**Lecturer:** A bead moves along one coordinate $x$ in a potential $U(x)$, in a fluid at temperature $T$. The premises are these.

1. Inertia is dropped, the friction coefficient $\gamma$ is constant, and $D=k_BT/\gamma$. With $\beta=1/k_BT$ this means $\beta D=1/\gamma$.
2. $U$ is a polynomial of degree four with positive leading coefficient. It has minima at $x_L<x_R$ and a maximum at $x_0$ between them, each with non-zero second derivative.

The probability density $P(x,t)$ obeys the Fokker-Planck equation
$$\partial_tP=-\partial_xJ,\qquad J=-D\,e^{-\beta U}\partial_x\!\left(e^{\beta U}P\right).$$
We want $\lambda_1$, the smallest non-zero decay rate.

**Student:** This operator isn't symmetric. Why should its rates be real, let alone positive?

**Lecturer:** Substitute $P=e^{-\beta U/2}\psi$. Multiplying the equation by $e^{\beta U/2}$ gives $\partial_t\psi=-H\psi$ with
$$H=-D\,e^{\beta U/2}\,\partial_x\,e^{-\beta U}\,\partial_x\,e^{\beta U/2}.$$
Split the middle exponential into two equal factors and define
$$a=e^{-\beta U/2}\partial_xe^{\beta U/2}=\partial_x+\tfrac12\beta U',\qquad a^\dagger=-e^{\beta U/2}\partial_xe^{-\beta U/2}=-\partial_x+\tfrac12\beta U'.$$
Then $H=D\,a^\dagger a$. Integration by parts shows that $a^\dagger$ is the adjoint of $a$ on functions that decay at infinity. Hence $\langle\psi|H|\psi\rangle=D\|a\psi\|^2\ge0$, and the rates are real and non-negative.

## The partner

**Student:** And what does reversing the order of the factors buy us?

**Lecturer:** Multiply out both orders:
$$H=D\left[-\partial_x^2+\tfrac14(\beta U')^2-\tfrac12\beta U''\right],$$
$$H_+=D\,aa^\dagger=D\left[-\partial_x^2+\tfrac14(\beta U')^2+\tfrac12\beta U''\right].$$
Replacing $U$ by $-U$ turns $a$ into $-a^\dagger$ and $a^\dagger$ into $-a$, so it turns $H$ into $H_+$. The partner therefore belongs to the inverted potential.

**Student:** But $-U$ falls to minus infinity on both sides. How can the inverted problem have bound levels?

**Lecturer:** The function that confines $\psi$ is the bracket's potential term, not $-U$. Its leading part $\frac14(\beta U')^2$ is the same for both signs of $U$ and grows as $x^6$, while $U''$ grows as $x^2$. Both brackets thus rise to infinity on both sides. By the standard theorem for one-dimensional Schrödinger operators, $H$ and $H_+$ have discrete, simple levels with square-integrable eigenfunctions. Square integrability is the boundary condition in both problems.

Now let $H\psi=\lambda\psi$ with $\lambda>0$. Then
$$H_+(a\psi)=D\,aa^\dagger a\psi=a(H\psi)=\lambda\,(a\psi),\qquad \|a\psi\|^2=\frac{\lambda}{D}\|\psi\|^2>0.$$
So $a\psi$ is an eigenfunction of $H_+$ with the same eigenvalue. In the same way, $a^\dagger$ carries each eigenfunction of $H_+$ with positive eigenvalue back to one of $H$. All non-zero eigenvalues are shared.

**Student:** You left out zero. Couldn't both operators have it?

**Lecturer:** A zero level of $H$ needs $a\psi=0$, which gives $\psi_0\propto e^{-\beta U/2}$. This is square integrable and represents equilibrium. A zero level of $H_+$ needs $a^\dagger\varphi=0$, which gives $\varphi\propto e^{+\beta U/2}$. This grows at infinity and is excluded. Hence

> $\lambda_1$, the first excited level of $H$, is the lowest level of $H_+$.

**Student:** Does the partner's eigenfunction mean anything for the bead?

**Lecturer:** Insert $P=e^{-\beta U/2}\psi$ into the flux: $J=-D\,e^{-\beta U/2}a\psi$. Up to a factor, $a\psi$ is $e^{\beta U/2}J$. The partner describes the flux.

## An upper bound from the partner

**Student:** So far you have renamed the problem. Where does a number come from?

**Lecturer:** From the variational principle. Since $\lambda_1$ is a lowest level of $H_+$, a trial function needs no orthogonality condition. Write $\varphi=e^{\beta U/2}h$, with $h$ in the role of the flux. Then $a^\dagger\varphi=-e^{\beta U/2}h'$, and
$$\lambda_1\le\frac{D\,\|a^\dagger\varphi\|^2}{\|\varphi\|^2}=\frac{D\int e^{\beta U}h'^2\,dx}{\int e^{\beta U}h^2\,dx}.$$
Integrals without limits run over the whole line. Define
$$A(x)=\int_{-\infty}^xe^{-\beta U}dy,\qquad B(x)=\int_x^\infty e^{-\beta U}dy,$$
$$Z_L=A(x_0),\qquad Z_R=B(x_0),\qquad Z=Z_L+Z_R=A+B.$$
If the left well empties with its density staying proportional to $e^{-\beta U}$, continuity makes the flux at $x$ proportional to $A(x)$. The corresponding statement on the right gives $B(x)$. I therefore choose
$$h(x)=\begin{cases}A(x)/Z_L,&x\le x_0,\\ B(x)/Z_R,&x\ge x_0.\end{cases}$$

**Student:** That has a kink at $x_0$. The second derivative in $H_+$ will blow up there.

**Lecturer:** The quotient contains $h'$ alone. A continuous, piecewise differentiable $\varphi$ is admissible when $\|\varphi\|$ and $\|a^\dagger\varphi\|$ are finite. At large positive $x$, $B$ behaves as $e^{-\beta U}/(\beta U')$, so $\varphi$ decays there, and the left side is alike. The slopes are $h'=e^{-\beta U}/Z_L$ on the left and $h'=-e^{-\beta U}/Z_R$ on the right. The numerator becomes
$$D\left[\frac1{Z_L^2}\int_{-\infty}^{x_0}e^{-\beta U}dx+\frac1{Z_R^2}\int_{x_0}^{\infty}e^{-\beta U}dx\right]=D\left(\frac1{Z_L}+\frac1{Z_R}\right)=\frac{DZ}{Z_LZ_R}.$$
With $K=\int e^{\beta U}h^2dx$ this yields
$$\lambda_1\le\frac{DZ}{Z_LZ_RK}.$$

## A lower bound

**Student:** An upper bound proves nothing about how small $\lambda_1$ could be. Your trial function might be poor.

**Lecturer:** Then we bound it from below, using $H$. Write its first excited eigenfunction as $\psi_1=e^{-\beta U/2}g$. Orthogonality to $\psi_0$ means $\int e^{-\beta U}g\,dx=0$. Since $a\psi_1=e^{-\beta U/2}g'$,
$$\lambda_1=\frac{D\int e^{-\beta U}g'^2dx}{\int e^{-\beta U}g^2dx}.$$
Expand the square in the next double integral. The cross term vanishes by orthogonality, and restricting to $y<x$ halves the result:
$$\iint_{y<x}e^{-\beta U(x)-\beta U(y)}\,[g(x)-g(y)]^2\,dx\,dy=Z\int e^{-\beta U}g^2dx.$$
The Cauchy-Schwarz inequality, applied to $g(x)-g(y)=\int_y^xe^{\beta U/2}\,e^{-\beta U/2}g'\,ds$, gives
$$[g(x)-g(y)]^2\le\int_y^xe^{\beta U(s)}ds\int e^{-\beta U}g'^2ds.$$
Insert this and do the $s$ integral last. For fixed $s$, the points $x>s$ contribute $B(s)$ and the points $y<s$ contribute $A(s)$. Therefore
$$Z\int e^{-\beta U}g^2dx\le S\int e^{-\beta U}g'^2dx,\qquad S=\int e^{\beta U}AB\,ds.$$
In the tails $e^{\beta U}AB$ falls as $1/|U'|$, hence as $|s|^{-3}$, and $S$ is finite. Together with the upper bound,
$$\boxed{\;\frac{DZ}{S}\le\lambda_1\le\frac{DZ}{Z_LZ_RK}\;}$$
No high barrier has been assumed yet.

## The high barrier

**Student:** Fine, but $S$ and $K$ are different integrals. Why would they pin down one rate?

**Lecturer:** Set $\beta U=Nu(x)$ with a fixed quartic $u$, and let $N\to\infty$. Define the barrier integral
$$I=\int_{x_L}^{x_R}e^{\beta U}dx.$$
I claim that $K/I$ and $S/(Z_LZ_RI)$ both tend to 1.

*Step 1: $K\le S/(Z_LZ_R)$.* For $x<x_0$ we have $h=A/Z_L\le1$ and $B\ge Z_R$, so $h^2\le h\le AB/(Z_LZ_R)$. The right side follows by exchanging the wells.

*Step 2: $K$ is at least $I$ to leading order.* Choose a window $|x-x_0|<\delta$ in which $u$ stays above some value $u_\delta$ that exceeds both $u(x_L)$ and $u(x_R)$. For $x<x_0$ in this window,
$$1-h(x)=\frac1{Z_L}\int_x^{x_0}e^{-Nu}dy\le\frac{\delta\,e^{-Nu_\delta}}{Z_L}.$$
By Laplace's method $Z_L$ is proportional to $N^{-1/2}e^{-Nu(x_L)}$, so the right side tends to zero. The same holds for $x>x_0$. Thus $h\to1$ uniformly in the window. Laplace's method also says that the window carries a fraction of $I$ that tends to 1. Hence the lower limit of $K/I$ is at least 1.

*Step 3: $S/(Z_LZ_R)$ is at most $I$ to leading order.* Between $x_L$ and $x_0$ use $A\le Z_L$ and $B=Z_R+\int_x^{x_0}e^{-\beta U}dy$. The first term of $B$ gives at most $\int_{x_L}^{x_0}e^{\beta U}dx$. The second gives at most
$$\frac1{Z_R}\int_{x_L}^{x_0}dx\int_x^{x_0}dy\,e^{-\beta[U(y)-U(x)]}\le\frac{(x_0-x_L)^2}{2Z_R},$$
because $U$ rises from $x_L$ to $x_0$ and the integrand is at most 1.

**Student:** You still have the outer flank, where $e^{\beta U}$ is enormous.

**Lecturer:** There $A$ compensates it. For $x<x_L$ use $B\le Z$. This part is at most
$$\frac{Z}{Z_LZ_R}\,C_L,\qquad C_L=\int_{-\infty}^{x_L}dx\int_{-\infty}^xdy\,e^{-N[u(y)-u(x)]}.$$
On that flank $u(y)>u(x)$ for $y<x$, so $C_L$ decreases as $N$ grows and stays bounded. Treat the right half alike, with $C_R$. In sum,
$$K\le\frac{S}{Z_LZ_R}\le I+c\left(\frac1{Z_L}+\frac1{Z_R}\right),\qquad c=\tfrac12(x_R-x_L)^2+C_L+C_R.$$
By Laplace's method $1/(Z_LI)$ is proportional to $N\,e^{-N[u(x_0)-u(x_L)]}$, which tends to zero, and so does $1/(Z_RI)$. The extra term is lost against $I$. This proves the claim, and the two bounds on $\lambda_1$ merge:
$$\boxed{\;\lambda_1\simeq\frac{DZ}{Z_LZ_R\,I}\;}$$
where $\simeq$ means that the ratio of the two sides tends to 1 as $N\to\infty$.

## Two Kramers rates

**Student:** Kramers gives an escape rate from one well. Why isn't $\lambda_1$ that rate?

**Lecturer:** Compute the escape rate first. Keep a steady flux $J$ from the left well to an absorber at $x_R$. The flux equation reads $\partial_x(e^{\beta U}P)=-Je^{\beta U}/D$. Integrating from $x_L$ to $x_R$, with $P(x_R)=0$, gives
$$JI=D\,e^{\beta U(x_L)}P(x_L).$$
Count the left population with the local equilibrium density, $n_L=e^{\beta U(x_L)}P(x_L)\,Z_L$. The rate is flux over population:
$$k_{L}=\frac{J}{n_L}=\frac{D}{Z_LI},\qquad k_{R}=\frac{D}{Z_RI},$$
the second by exchanging the wells. With both processes active, $\dot n_L=-k_Ln_L+k_Rn_R$ and $n_L+n_R=1$. The deviation from equilibrium then obeys
$$\frac{d}{dt}\,\delta n_L=-(k_L+k_R)\,\delta n_L.$$
Since $\delta n_R=-\delta n_L$, an excess on the left raises the outflow by $k_L\,\delta n_L$ and lowers the return flow by $k_R\,\delta n_L$, so the rates add. Their sum is
$$k_L+k_R=\frac DI\left(\frac1{Z_L}+\frac1{Z_R}\right)=\frac{DZ}{Z_LZ_RI},$$
which is the boxed rate.

**Student:** And the formula with the curvatures?

**Lecturer:** Expand $U$ to second order at the left minimum and at the maximum. The Gaussian integrals of Laplace's method are
$$Z_L\simeq\sqrt{\frac{2\pi}{\beta U''(x_L)}}\;e^{-\beta U(x_L)},\qquad I\simeq\sqrt{\frac{2\pi}{\beta|U''(x_0)|}}\;e^{\beta U(x_0)}.$$
With $\beta D=1/\gamma$,
$$k_L\simeq\frac{\sqrt{U''(x_L)\,|U''(x_0)|}}{2\pi\gamma}\,e^{-\beta[U(x_0)-U(x_L)]}.$$
For a symmetric potential with barrier $\Delta U$ the two rates are equal, and doubling one removes the 2 from the denominator:
$$\boxed{\;\lambda_1\simeq\lambda_K=\frac{\sqrt{U''_{\min}\,|U''_{\max}|}}{\pi\gamma}\,e^{-\beta\Delta U}\;}$$

## A bead in two overlapping traps

**Student:** I'd like to see the bounds close on an actual number.

**Lecturer:** Take a model silica bead of radius $r=$ 500 nm at $T=$ 300 K. Two equal overlapping optical traps are modelled by the assumed potential
$$U(x)=\Delta U\left(\frac{x^2}{\ell^2}-1\right)^2,$$
with assumed $\ell=$ 300 nm and assumed $N=\beta\Delta U=$ 8. The fluid has an assumed viscosity $\eta=$ 0.001 Pa s. Stokes' law, for a no-slip sphere in slow flow far from walls, gives
$$\gamma=6\pi\eta r,\qquad D=\frac{k_BT}{\gamma}.$$
The values are $\gamma=$ 9.42 × 10⁻⁹ kg/s and $D=$ 4.39 × 10⁻¹³ m²/s.

The curvatures are $U''_{\min}=8\Delta U/\ell^2$ and $|U''_{\max}|=4\Delta U/\ell^2$, so
$$\lambda_K=\frac{4\sqrt2}{\pi}\,\frac{D}{\ell^2}\,N\,e^{-N}.$$

For the comparison put $z=x/\ell$. The two operators become
$$\frac{\ell^2}{D}H_{(+)}=-\partial_z^2+4N^2z^2(z^2-1)^2\mp N(6z^2-2),$$
with the upper sign for $H$ and the lower sign for $H_+$. Both are diagonalised numerically. Symmetry gives $Z_L=Z_R$ and $AB=Z_L^2\,h(2-h)$, which serves to evaluate $S$.

Reversing the factors makes the first excited level of $H$ the lowest level of $H_+$, and the potential terms of the two scaled operators, plotted against $z$ at $N=$ 8, show how different the two problems are. The term of $H$ has its two deepest wells near the trap minima, while that of $H_+$ has a single deepest well at the barrier top, $z=0$. The horizontal line marks the shared level $\lambda_1\ell^2/D=$ 0.00457, which is almost zero on this scale.

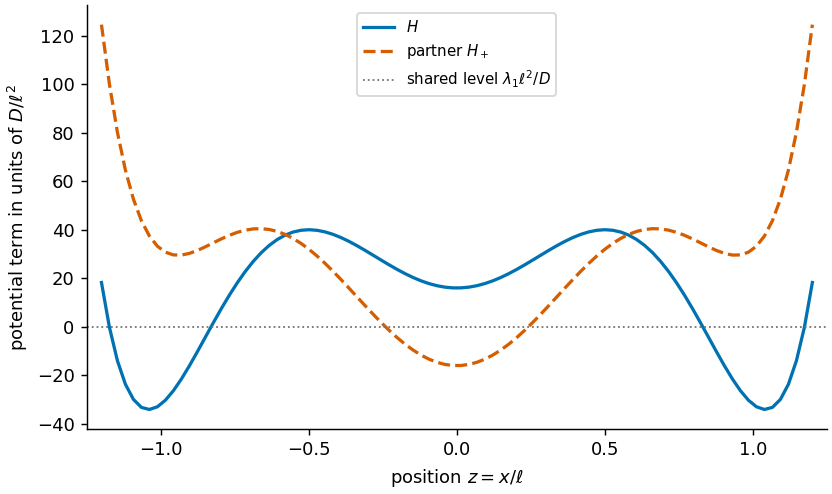

| Quantity | Value in s⁻¹ |
|---|---|
| Lower bound $DZ/S$ | 0.0223166 |
| First excited level of $H$ | 0.0223397 |
| Lowest level of $H_+$ | 0.0223397 |
| Upper bound $DZ/(Z_LZ_RK)$ | 0.0223421 |
| Barrier integral form $DZ/(Z_LZ_RI)$ | 0.0223223 |
| Curvature form $\lambda_K$ | 0.0235966 |

**Student:** The two levels agree and lie between the bounds. But the last row differs from them.

**Lecturer:** The last row replaces $Z_L$ and $I$ by their Gaussian forms, whose ratio to the integrals tends to 1 as $N\to\infty$. At this $N$ the ratio $\lambda_K/\lambda_1$ is 1.056. For the model bead, an imbalance between the traps decays with the time constant $1/\lambda_1=$ 44.8 s. In the two-state description each escape rate is $\lambda_1/2$, so the mean stay in one trap is $2/\lambda_1=$ 89.5 s.